\section*{Return exchange in the early $^{18}$O profile of a silica plate}

Label the gas around a fused silica plate with $^{18}$O, and dissolved O$_2$ carries the label inward while it swaps atoms with the network. The early network profile is a hyperbolic cosine that grows linearly in time. One assumption behind it is that labelled atoms which have entered the network do not return to the molecules. This tutorial finds where that assumption enters, derives the first correction when it is dropped, and evaluates the correction for a plate 1 mm thick.

\subsection*{Model and conventions}

Both faces are exposed to the same gas. The coordinate $x$ runs from one face, $x=0$, to the midplane, $x=L$, so $L$ is half the thickness. By symmetry no label crosses the midplane, which therefore acts as a non-reacting back interface.

The premises are:
\begin{itemize}
\item Dissolved O$_2$ has a uniform concentration $C$ (molecules per volume) and diffusivity $D$. The network holds $N_O$ oxygen atoms per volume.
\item Each atom of a dissolved molecule swaps places with a nearby network atom at rate $k$. Both $k$ and $D$ are the same for all oxygen isotopes.
\item Network atoms move by these swaps alone.
\item The gas is pure $^{18}$O$_2$ and fixes the molecular fraction at the face. The plate contains no $^{18}$O at $t=0$.
\end{itemize}

Let $g(x,t)$ be the $^{18}$O fraction among molecular atoms and $F(x,t)$ the fraction among network atoms. Swaps carry label into the network at the rate $2Ck\,g(1-F)$ per volume and back out at $2Ck\,(1-g)F$. The difference is $2Ck(g-F)$, so
\begin{equation}
N_O\frac{\partial F}{\partial t}=2Ck\,(g-F),
\end{equation}
\begin{equation}
\frac{\partial g}{\partial t}=D\frac{\partial^2 g}{\partial x^2}-k\,(g-F).
\end{equation}
The boundary conditions are $g=1$ at $x=0$ and $\partial g/\partial x=0$ at $x=L$.

Define the scaled quantities
\begin{equation}
a=\sqrt{D/k},\qquad \lambda=\frac{L}{a},\qquad y=\frac{L-x}{a},\qquad \theta=\frac{2Ckt}{N_O}.
\end{equation}
Thus $y=\lambda$ at the face and $y=0$ at the midplane. The scaled time $\theta$ is the mean number of swaps per network atom.

\subsection*{Where the assumption enters}

Take the molecular label as quasi-steady, which means dropping $\partial g/\partial t$. The two balances become
\begin{equation}
\frac{\partial F}{\partial\theta}=g-F,\qquad \frac{\partial^2 g}{\partial y^2}=g-F .
\end{equation}
The assumption of no return replaces $g-F$ by $g$ in both equations. The second then gives a steady molecular profile $g_0$, and the first gives a network fraction $F_0$ that grows in proportion to it:
\begin{equation}
g_0=\frac{\cosh y}{\cosh\lambda},\qquad
F_0=\theta g_0=\frac{2Ckt}{N_O}\,\frac{\cosh[(L-x)/a]}{\cosh(L/a)} .
\end{equation}

The replacement compares $F$ with $g$, not with 1. It also acts twice. In the network equation it ignores label that leaves the network. In the molecular equation it ignores the same label as a supply to the molecules, which can carry it deeper. The two omissions have opposite effects on $F$.

\subsection*{The first correction}

Restore $g-F$ and expand in the scaled time:
\begin{equation}
g=g_0+\theta g_1+\ldots,\qquad F=\theta g_0+\theta^2 f_2+\ldots
\end{equation}
The terms of first order in $\theta$ give
\begin{equation}
\frac{d^2g_1}{dy^2}-g_1=-g_0,\qquad 2f_2=g_1-g_0 .
\end{equation}
The conditions on $g_1$ are $g_1=0$ at $y=\lambda$, because the gas already fixes $g=1$ there, and $dg_1/dy=0$ at $y=0$.

Since $(y\sinh y)''=2\cosh y+y\sinh y$, a particular solution is $-y\sinh y/(2\cosh\lambda)$. Adding a multiple of $\cosh y$ preserves the midplane condition. The face condition fixes that multiple, and
\begin{equation}
g_1=\frac{g_0}{2}\left(\lambda\tanh\lambda-y\tanh y\right).
\end{equation}
Insertion into $2f_2=g_1-g_0$ gives the corrected profile
\begin{equation}
F=F_0\left[1+\delta(y)+\ldots\right],\qquad
\delta(y)=\theta\left[\frac{\lambda\tanh\lambda-y\tanh y}{4}-\frac12\right].
\end{equation}

The term $-1/2$ is the local loss from the network. The other term is the extra supply from molecules that have picked up returned label. At the face the supply term vanishes and $\delta=-\theta/2$. This agrees with the solution there: with $g=1$, $F=1-e^{-\theta}=\theta(1-\theta/2+\ldots)$.

At the midplane
\begin{equation}
\delta(0)=\theta\left(\frac{\lambda\tanh\lambda}{4}-\frac12\right),
\end{equation}
which is positive when $\lambda\tanh\lambda>2$. Because $y\tanh y$ increases with $y$, $\delta$ rises steadily from face to midplane, and its largest magnitude lies at one of these two ends. The first correction is therefore small throughout the plate when both $\theta/2$ and $|\delta(0)|$ are small compared with 1.

The requirement $F\ll1$ does not ensure this. At fixed $\theta$, a thicker plate has a smaller midplane value $F_0=\theta/\cosh\lambda$, while for $\lambda\tanh\lambda>2$ its relative correction grows with $\lambda$.

\subsection*{What happens to the total uptake}

The label stored in the network per area of one face is $Q=N_O\int_0^L F\,dx$. Integrating the equation for $g_1$ from the midplane to the face gives
\begin{equation}
\int_0^\lambda (g_1-g_0)\,dy=\left.\frac{dg_1}{dy}\right|_{y=\lambda}
=-\frac12\left(\tanh\lambda+\frac{\lambda}{\cosh^2\lambda}\right).
\end{equation}
Half of this is the integral of $f_2$. Hence
\begin{equation}
Q=N_O a\,\theta\tanh\lambda\left[1-\frac{\theta}{4}\left(1+\frac{2\lambda}{\sinh2\lambda}\right)+\ldots\right].
\end{equation}
Return exchange lowers the total uptake even when it raises the midplane fraction. A total-uptake measurement and a midplane measurement thus see corrections of opposite sign when $\lambda\tanh\lambda>2$.

\subsection*{Size in the plate}

Consider a model plate of thickness 1 mm after an anneal of 3.6 × 10⁶ s. The assumed model parameters are:

\begin{center}
\begin{tabular}{lll}
\hline
Assumed parameter & Value & Unit \\
\hline
$C$ & 10¹⁸ & cm$^{-3}$ \\
$N_O$ & 4 × 10²² & cm$^{-3}$ \\
$D$ & 10⁻⁸ & cm$^2$\,s$^{-1}$ \\
$k$ & 4 × 10⁻⁴ & s$^{-1}$ \\
\hline
\end{tabular}
\end{center}

They give $L=$ 0.500 mm, $a=$ 50 $\mu$m, $\lambda=$ 10 and $\theta=$ 0.0720. The resulting profile and first correction are:

\begin{center}
\begin{tabular}{lll}
\hline
Depth $x/L$ & $F_0$ & $100\,\delta$ (percent) \\
\hline
0 & 0.0720 & -3.6 \\
1/4 & 0.00591 & 0.9 \\
1/2 & 4.85 × 10⁻⁴ & 5.4 \\
3/4 & 4.01 × 10⁻⁵ & 10.0 \\
1 & 6.54 × 10⁻⁶ & 14.4 \\
\hline
\end{tabular}
\end{center}

The correction changes sign at a depth of 100 $\mu$m. Its largest magnitude is at the midplane, where $F_0$ is smallest. The uncorrected formula is too low there: the first correction raises the fraction from 6.54 × 10⁻⁶ to 7.48 × 10⁻⁶. The total uptake per face moves the other way, by -1.8 percent.

If a relative correction of 5 percent is the tolerance at the midplane, setting $\delta(0)$ equal to it gives a time limit of 1.25 × 10⁶ s from return exchange alone.

\subsection*{Check against the full quasi-steady solution}

The quasi-steady equations can also be solved without expanding in $\theta$. The functions $1-F$ and $1-g$ both expand in $\sin(\mu_n x/a)$ with $\mu_n=(n+1/2)\pi/\lambda$, which satisfy the conditions at both ends. For each mode, the diffusion balance makes the amplitude of $1-g$ equal to that of $1-F$ divided by $1+\mu_n^2$. The amplitude of $1-F$ therefore decays as $\exp(-\theta+\zeta_n)$, with $\zeta_n=\theta/(1+\mu_n^2)$.

The initial value $1-F=1$ has sine coefficients $c_n=2/(\mu_n\lambda)$, and at the midplane the sine equals $(-1)^n$. The sums needed for the first two terms of $e^{\zeta_n}$ are
\begin{equation}
\sum_{n=0}^{\infty}(-1)^n c_n=1,\qquad
\sum_{n=0}^{\infty}\frac{(-1)^n c_n}{1+\mu_n^2}=1-\frac1{\cosh\lambda}.
\end{equation}
The second is the initial value of $1-g$ at the midplane. Separating these terms gives
\begin{equation}
F(L)=1-e^{-\theta}\left[1+\theta\left(1-\frac1{\cosh\lambda}\right)
+\sum_{n=0}^{\infty}(-1)^n c_n\left(e^{\zeta_n}-1-\zeta_n\right)\right].
\end{equation}

For the model plate, this sum gives $F/F_0=$ 1.148 at the midplane. The first correction gives 1.144. The difference comes from the higher powers of $\theta$.

How far in time can the first correction replace the full quasi-steady solution at the midplane? The plot shows $F/F_0$ there against the anneal time $t$, with $\lambda=$ 10 and the other parameters of the model plate held fixed. The two curves lie close together at the model anneal, but in longer anneals the full solution rises increasingly above the straight line of the first correction, which then underestimates the effect of return exchange.

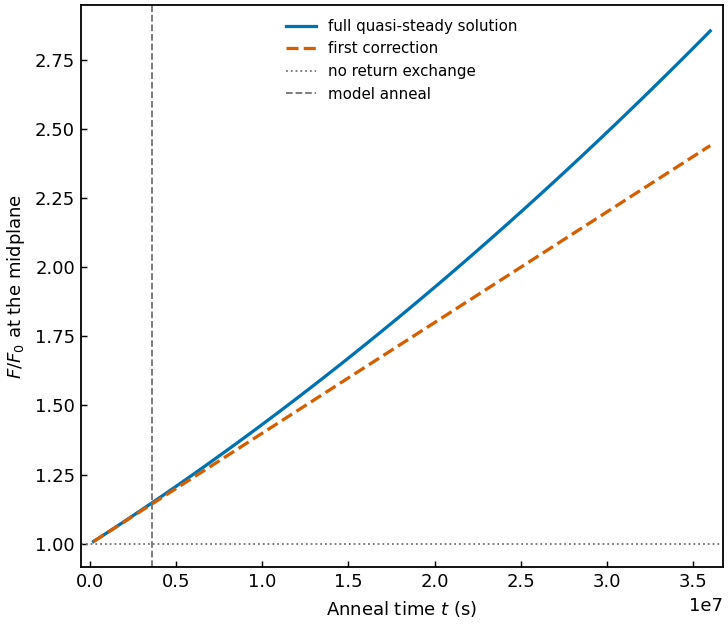

\subsection*{Is the start-up transient a competing correction?}

The quasi-steady step also omits a delay while the molecular profile builds up. Its size follows from the same function $g_1$. Leave return exchange out and set $u=g_0-g$. Then
\begin{equation}
\frac{\partial u}{\partial t}=D\frac{\partial^2u}{\partial x^2}-ku,
\end{equation}
with $u=g_0$ at $t=0$, $u=0$ at the face and zero slope at the midplane. Integrating over all time and writing $V=k\int_0^\infty u\,dt$ gives $V''-V=-g_0$, where primes denote derivatives in $y$. This is the problem already solved, so $V=g_1$.

Every mode of $u$ decays at least as fast as $e^{-kt}$. Once these modes have decayed, the missing network fraction is $(2C/N_O)g_1$, and the relative change in $F$ is
\begin{equation}
\delta_{\mathrm{start}}=-\frac{\lambda\tanh\lambda-y\tanh y}{2kt}.
\end{equation}
In the model plate $kt=$ 1440. At the midplane the start-up correction is −0.35 percent, less than a tenth of the return correction in magnitude. Return exchange is the larger of these two corrections there.

\subsection*{Consequence for a fitted decay length}

For $L\gg a$ at fixed $x/a$, the difference $\lambda\tanh\lambda-y\tanh y$ tends to $x/a$, and the corrected profile becomes
\begin{equation}
F=\theta e^{-x/a}\left[1+\frac{\theta}{4}\left(\frac{x}{a}-2\right)+\ldots\right].
\end{equation}
To first order in $\theta$, the slope of $\ln F$ is $-(1-\theta/4)/a$. An exponential fit therefore returns a decay length $a(1+\theta/4)$. If $D$ is known and $k$ is calculated as $D$ divided by the square of that length, the result is $k(1-\theta/2)$. At the value of $\theta$ used above, this thick-plate estimate of $k$ is low by 3.6 percent. Multiplying the fitted rate by $1+\theta/2$ removes the bias to first order.